# The Hxc potential of a single interacting level and its step

**Question.** A spin-degenerate level with on-site repulsion $U$ is in equilibrium at inverse temperature $\beta$.

(a) Derive its Hartree–exchange–correlation (Hxc) potential as a closed function of the occupation $n$.

(b) Find the symmetry, the slope and the low-temperature limit of this potential.

(c) Use the potential adiabatically for a level between two biased leads. Show when it pins $n$ near 1, and compare with the interacting level.

(d) Evaluate the results for a model of a phosphorus donor in silicon.

## Premises and conventions

**P1. Hamiltonian.** The system is one orbital of energy $v$,

$$\hat H=v\,\hat N+U\,\hat n_\uparrow\hat n_\downarrow,\qquad \hat N=\hat n_\uparrow+\hat n_\downarrow ,$$

with $U>0$. All potentials are potential energies of an electron.

**P2. Ensemble.** Equilibrium is grand canonical, with chemical potential $\mu$ and finite $\beta=1/k_BT$. The density variable is $n=\langle\hat N\rangle$, and $x=n-1$ measures the departure from half filling.

**P3. Kohn–Sham system.** The Kohn–Sham (KS) system is the same orbital with $U=0$ and a spin-independent energy $v_s$, chosen to give the same $n$ at the same $\beta$ and $\mu$. The Hxc potential is defined by

$$v_{\rm Hxc}(n)=v_s(n)-v(n).$$

Parts (a) and (b) rest on P1–P3. Part (c) adds two premises on the leads and the dynamics.

## (a) The closed form

### Step 1. Occupation as a function of the potential

The four Fock states are the empty state with energy 0, two singly occupied states with energy $v$, and the doubly occupied state with energy $2v+U$. Introduce

$$z=e^{-\beta(v-\mu)},\qquad a=e^{-\beta U},\qquad 0<a<1 .$$

The statistical weights are then $1$, $z$, $z$ and $az^2$, so that

$$Z=1+2z+az^2,\qquad n=\frac{2z+2az^2}{Z},\qquad x=\frac{az^2-1}{Z}. \tag{1}$$

Since $n=z\,d\ln Z/dz$ and $dz/dv=-\beta z$, the static response is

$$\chi=\frac{dn}{dv}=-\beta\left(\langle\hat N^2\rangle-\langle\hat N\rangle^2\right).$$

The variance is positive, because three different particle numbers have nonzero weight. Hence $n$ falls strictly from 2 to 0 as $v$ runs from $-\infty$ to $+\infty$. Each $n$ in $0<n<2$ belongs to one potential $v$. The same argument holds for $U=0$, so the definition in P3 is unambiguous.

### Step 2. Inversion for the interacting level

Multiplying the last of Eqs. (1) by $Z$ and collecting powers of $z$ gives

$$a(1-x)\,z^2-2x\,z-(1+x)=0 .$$

For $|x|<1$ the product of the two roots, $-(1+x)/[a(1-x)]$, is negative. One root is therefore positive and the other negative. As $z$ is an exponential, the positive root applies:

$$z=\frac{x+r}{a(1-x)},\qquad r=\sqrt{x^2+a(1-x^2)} . \tag{2}$$

The definition of $r$ gives two identities,

$$(r+x)(r-x)=a(1-x^2),\qquad 1-r^2=(1-a)(1-x^2). \tag{3}$$

Both right-hand sides are positive, so $|x|<r<1$.

### Step 3. Inversion for the Kohn–Sham level

Setting $U=0$ means $a=1$ and $r=1$. Equation (2) then gives

$$z_s=e^{-\beta(v_s-\mu)}=\frac{1+x}{1-x}. \tag{4}$$

This is equivalent to $n=2f(v_s-\mu)$, with the Fermi function $f(\varepsilon)=1/(e^{\beta\varepsilon}+1)$.

### Step 4. The difference of the potentials

From the definitions of $z$ and $z_s$, $v_s-v=\beta^{-1}\ln(z/z_s)$, and the chemical potential cancels. Equations (2) and (4) give

$$\frac{z}{z_s}=\frac{x+r}{a(1+x)} .$$

With $-\beta^{-1}\ln a=U$, the result is

$$\boxed{\,v_{\rm Hxc}(n)=U+\frac1\beta\ln\frac{x+\sqrt{x^2+e^{-\beta U}(1-x^2)}}{1+x},\qquad x=n-1\,} \tag{5}$$

It holds for $0<n<2$ at every finite $\beta$.

## (b) Symmetry, slope and step

### Step 5. Particle–hole symmetry and special values

Replacing $n$ by $2-n$ changes the sign of $x$ and leaves $r$ unchanged. Adding the two potentials and using the first of Eqs. (3),

$$v_{\rm Hxc}(n)+v_{\rm Hxc}(2-n)=2U+\frac1\beta\ln\frac{(r+x)(r-x)}{1-x^2}=2U+\frac1\beta\ln a=U. \tag{6}$$

At $n=1$ the two terms on the left coincide, so at every temperature

$$v_{\rm Hxc}(1)=\frac U2 .$$

As $n\to2$, both $x$ and $r$ tend to 1 and the logarithm in Eq. (5) vanishes, so $v_{\rm Hxc}\to U$. Equation (6) then gives $v_{\rm Hxc}\to0$ as $n\to0$. These limits define the potential at the two end points.

### Step 6. The slope

The static kernel is $f_{\rm Hxc}=dv_{\rm Hxc}/dn$. With $dr/dx=(1-a)x/r$,

$$\frac{d}{dx}\ln(x+r)=\frac{r+x-ax}{r(r+x)}=\frac{1-xr}{r(1-x^2)} .$$

The second form follows on multiplying numerator and denominator by $r-x$ and using Eq. (3). Subtracting $d\ln(1+x)/dx=(1-x)/(1-x^2)$ and using the second of Eqs. (3) gives

$$f_{\rm Hxc}(n)=\frac{1-r}{\beta\,r\,(1-x^2)}=\frac{1-a}{\beta\,r\,(1+r)}>0 . \tag{7}$$

The potential therefore rises strictly from 0 to $U$. Because $r^2=a+(1-a)x^2$ is smallest at $x=0$, the slope is largest at half filling, where $r=\sqrt a$:

$$f_{\rm Hxc}(1)=\frac{e^{\beta U/2}-1}{\beta}. \tag{8}$$

Equation (4) gives the KS response $\chi_s=dn/dv_s=-\beta(1-x^2)/2$. Differentiating $v=v_s-v_{\rm Hxc}$ with respect to $n$ gives $1/\chi=1/\chi_s-f_{\rm Hxc}$, and hence

$$\chi=-\frac{\beta\,r\,(1-x^2)}{1+r},\qquad \left.\frac{\chi}{\chi_s}\right|_{n=1}=\frac{2}{1+e^{\beta U/2}} . \tag{9}$$

### Step 7. The low-temperature limit

Fix $x$ in $0<x<1$. Inserting $x<r<1$ into Eq. (5) gives

$$U-\frac1\beta\ln\frac{1+x}{2x}<v_{\rm Hxc}<U .$$

For $-1<x<0$, the symmetry (6) turns this into

$$0<v_{\rm Hxc}<\frac1\beta\ln\frac{1+|x|}{2|x|} .$$

The logarithms do not depend on $\beta$. At fixed $n$ and $U$ it follows that

$$\lim_{\beta\to\infty}v_{\rm Hxc}(n)=\begin{cases}0,&0<n<1,\\ U/2,&n=1,\\ U,&1<n<2.\end{cases} \tag{10}$$

The limit is a step of height $U$ at $n=1$. This height equals the difference between the energy $v+U$ needed to add the second electron and the energy $v$ needed to add the first. In the KS system at fixed $v_s$, the two addition energies are equal.

### Step 8. The width of the step

By Step 6, each value $\eta$ with $0<\eta<U$ is taken by $v_{\rm Hxc}$ at one value of $x$, denoted $X(\eta)$. Put $y=e^{\beta(\eta-U)}$. Equation (5) then reads $r=y(1+x)-x$. Squaring, cancelling $x^2$ and dividing by $1+x$ leaves a linear equation,

$$y^2(1+x)-2xy=a(1-x),\qquad\text{so}\qquad x=\frac{y^2-a}{2y-y^2-a}.$$

Write $y=\sqrt a\,e^{u}$ and divide numerator and denominator by $2ae^{u}$:

$$X(\eta)=\frac{\sinh u}{e^{\beta U/2}-\cosh u},\qquad u=\beta\left(\eta-\frac U2\right). \tag{11}$$

Let $d=\min(\eta,\,U-\eta)$ be the distance of $\eta$ from the nearer end of the step, so that $|u|=\beta(U/2-d)$. The inequalities $\sinh|u|<e^{|u|}/2$ and $\cosh u\le e^{|u|}$ give

$$|X(\eta)|<\frac{1}{2\left(e^{\beta d}-1\right)} . \tag{12}$$

Define the width $\delta n$ as the interval of occupation over which the potential rises from $U/4$ to $3U/4$. Then

$$\delta n=\frac{2\sinh(\beta U/4)}{e^{\beta U/2}-\cosh(\beta U/4)}<\frac{1}{e^{\beta U/4}-1}. \tag{13}$$

The width thus vanishes exponentially as $\beta U\to\infty$.

## (c) Adiabatic use under bias

**P4. Leads.** Two leads $\alpha=L,R$ have the same $\beta$ and constant chemical potentials with $\mu_L-\mu_R=eV\ge0$, where $e$ is the elementary charge. Tunnelling obeys golden-rule rate equations without level broadening. An electron of given spin and addition energy $\varepsilon$ enters an empty spin state from lead $\alpha$ at the rate $\gamma_\alpha f(\varepsilon-\mu_\alpha)$. It leaves to that lead at the rate $\gamma_\alpha[1-f(\varepsilon-\mu_\alpha)]$. The $\gamma_\alpha$ are positive constants, the same for the interacting and the KS level.

**P5. Adiabatic approximation.** The KS level at time $t$ is $v_s(t)=v+v_{\rm Hxc}(n(t))$, with the equilibrium function (5) evaluated at the instantaneous occupation.

Define

$$\gamma=\gamma_L+\gamma_R,\qquad w_\alpha=\frac{\gamma_\alpha}{\gamma},\qquad F(\varepsilon)=w_Lf(\varepsilon-\mu_L)+w_Rf(\varepsilon-\mu_R).$$

The function $F$ falls strictly from 1 to 0 as $\varepsilon$ increases.

### Step 9. Equations of motion

Let $P_0$, $P_1$ and $P_2$ be the probabilities of zero, one and two electrons on the interacting level. Write $F_1=F(v)$ and $F_2=F(v+U)$. Either spin can enter the empty level, and either spin can leave the full one, so P4 gives

$$\dot P_0=\gamma\left[-2F_1P_0+(1-F_1)P_1\right],\qquad \dot P_2=\gamma\left[F_2P_1-2(1-F_2)P_2\right].$$

Normalisation gives $n=P_1+2P_2=1+P_2-P_0$ and $2-n=2P_0+P_1$. The difference of the two rate equations therefore closes in $n$:

$$\dot n=\gamma\left[(2-n)F_1+nF_2-n\right].$$

Its steady state is

$$n_{\rm int}=\frac{2F_1}{1+F_1-F_2}. \tag{14}$$

For the KS level both addition energies equal $v_s$, so $F_1$ and $F_2$ are both replaced by $F(v_s)$. With P5,

$$\dot n=\gamma\,G(n),\qquad G(n)=2F\big(v+v_{\rm Hxc}(n)\big)-n . \tag{15}$$

### Step 10. A unique, attracting steady state

At the end points, $G(0)=2F(v)>0$ and $G(2)=2F(v+U)-2<0$. In between,

$$G'(n)=2F'(v_s)\,f_{\rm Hxc}(n)-1<-1,$$

because $F'<0$ and $f_{\rm Hxc}>0$. Hence $G$ has a single zero $n^*$. By the mean value theorem, $G(n)=G'(\xi)(n-n^*)$ for some $\xi$ between $n$ and $n^*$. Equation (15) then implies

$$|n(t)-n^*|\le e^{-\gamma t}\,|n(0)-n^*| .$$

Every initial occupation relaxes to $n^*$.

### Step 11. Pinning

Let $\varepsilon_{1/2}$ be the energy at which a noninteracting level is half filled, $F(\varepsilon_{1/2})=1/2$. Set $\eta=\varepsilon_{1/2}-v$ and suppose that $0<\eta<U$. Evaluate $G$ at two points:

$$G(1)=2F\!\left(v+\frac U2\right)-1,\qquad G\big(1+X(\eta)\big)=2F(\varepsilon_{1/2})-1-X(\eta)=-X(\eta).$$

If $\eta>U/2$, then $v+U/2<\varepsilon_{1/2}$ and $G(1)>0$, while $X(\eta)>0$ makes the second value negative. If $\eta<U/2$, both signs are reversed. If $\eta=U/2$, both values vanish and $n^*=1$. In all three cases $n^*$ lies between 1 and $1+X(\eta)$. With Eq. (12),

$$\boxed{\,|n^*-1|\le|X(\eta)|<\frac{1}{2\left(e^{\beta d}-1\right)},\qquad d=\min(\eta,\,U-\eta)\,} \tag{16}$$

The occupation is thus pinned exponentially close to 1 when $\varepsilon_{1/2}$ lies between $v$ and $v+U$, many $k_BT$ away from both.

To express this condition through the bias, take $w_L>1/2$. Since $\mu_R\le\mu_L$, we have $F(\mu_L)\le1/2$. Since the right lead contributes a positive term to $F$, we also have $w_Lf(\varepsilon_{1/2}-\mu_L)<1/2$. These two inequalities give

$$\mu_L+k_BT\ln(2w_L-1)<\varepsilon_{1/2}\le\mu_L .$$

As $T\to0$, therefore, $\eta\to\mu_L-v$, and Eq. (16) gives

$$n^*\to1\qquad\text{for}\qquad v<\mu_L<v+U .$$

For fixed $v$ and $\mu_R<v$, this is a plateau of width $U/e$ in the bias. Without the Hxc potential the occupation in the same window would tend to $2w_L>1$.

### Step 12. Comparison with the interacting level

At zero bias, $F_1=z/(1+z)$ and $F_2=az/(1+az)$, and Eq. (14) reduces to Eq. (1). By the construction of $v_{\rm Hxc}$, this occupation also solves $G(n)=0$. Thus $n^*=n_{\rm int}$ in equilibrium.

Under bias, with $\mu_R<v<\mu_L<v+U$ and $T\to0$, we have $F_1\to w_L$ and $F_2\to0$. Then

$$n_{\rm int}\to\frac{2w_L}{1+w_L}=1-\frac{w_R}{1+w_L}<1 .$$

For $w_L>1/2$, the plateau at $n=1$ in this window is therefore a property of the adiabatic approximation. It exceeds the interacting occupation by $w_R/(1+w_L)$.

Any bias-independent function of $n$ that reproduces all equilibrium occupations must equal Eq. (5). Within P4, a KS potential that also reproduces these biased steady states must consequently depend on more than the instantaneous occupation.

## (d) Numerical illustration

Model a phosphorus donor in silicon as one orbital obeying P1, with an assumed repulsion $U$ = 44 meV, at $T$ = 77 K. For the biased donor, assume a left weight $w_L$ = 0.75 and a level held at $v-\mu_R$ = 30 meV. All the following values belong to this model.

**Equilibrium potential.** The thermal energy is $k_BT$ = 6.64 meV, so $\beta U$ = 6.63 and $e^{\beta U/2}$ = 27.5. Equation (5) gives

- $v_{\rm Hxc}(1/2)$ = 2.68 meV,
- $v_{\rm Hxc}(1)$ = 22.00 meV,
- $v_{\rm Hxc}(3/2)$ = 41.32 meV.

The first and last values add up to $U$, as Eq. (6) requires. The slope at half filling, Eq. (8), is 176 meV per electron. By Eq. (9), the static response there is 0.0701 times the KS response. The middle half of the step is covered within $\delta n$ = 0.204, by Eq. (13).

**Biased donor.** For each bias, $\eta$ follows from $F(v+\eta)=1/2$, the bound $1+X(\eta)$ from Eq. (11), $n^*$ from $G(n^*)=0$, and $n_{\rm int}$ from Eq. (14). To isolate the effect of the step, $n_{\rm lin}$ is the steady state of Eq. (15) with $v_{\rm Hxc}$ replaced by $Un/2$. This straight line agrees with Eq. (5) at $n=0$, 1 and 2.

| $V$ (mV) | $\eta$ (meV) | $1+X(\eta)$ | $n^*$ | $n_{\rm lin}$ | $n_{\rm int}$ |
|---|---|---|---|---|---|
| 45 | 10.4 | 0.887 | 0.915 | 0.712 | 0.815 |
| 50 | 15.4 | 0.955 | 0.962 | 0.838 | 0.845 |
| 55 | 20.4 | 0.991 | 0.992 | 0.962 | 0.868 |
| 60 | 25.4 | 1.020 | 1.018 | 1.079 | 0.895 |
| 65 | 30.4 | 1.064 | 1.052 | 1.188 | 0.939 |

In every row $0<\eta<U$, and $n^*$ lies between 1 and $1+X(\eta)$, as Step 11 requires. In every row $n^*$ also exceeds the interacting occupation $n_{\rm int}$.

From the first bias to the last, $n^*$ changes by 0.137, less than half of the change of 0.475 obtained with the linear potential. At all five biases, the step holds the adiabatic occupation of the model donor within a tenth of an electron of $n=1$.

Compared with the interacting occupation $n_{\rm int}$, the adiabatic occupation $n^*$ levels off too high in the window $v<\mu_L<v+U$: near 1 instead of near $2w_L/(1+w_L)$ = 0.857. The figure shows both against the bias, together with $n_{\rm lin}$, at fixed $U$ = 44 meV, $T$ = 77 K, $w_L$ = 0.75 and $v-\mu_R$ = 30 meV. The linear potential has no step, and $n_{\rm lin}$ passes through 1 without a plateau.

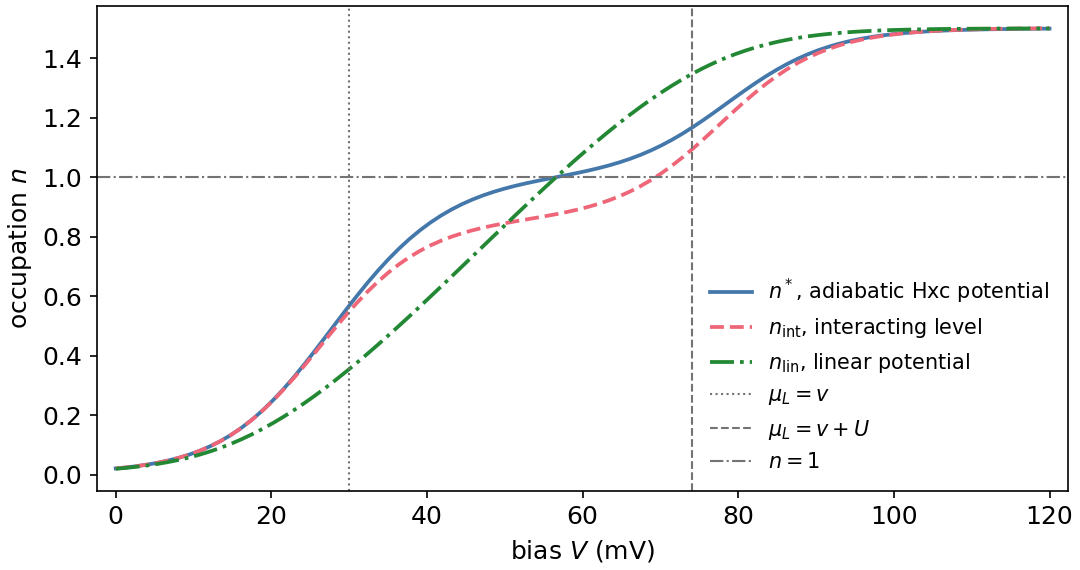

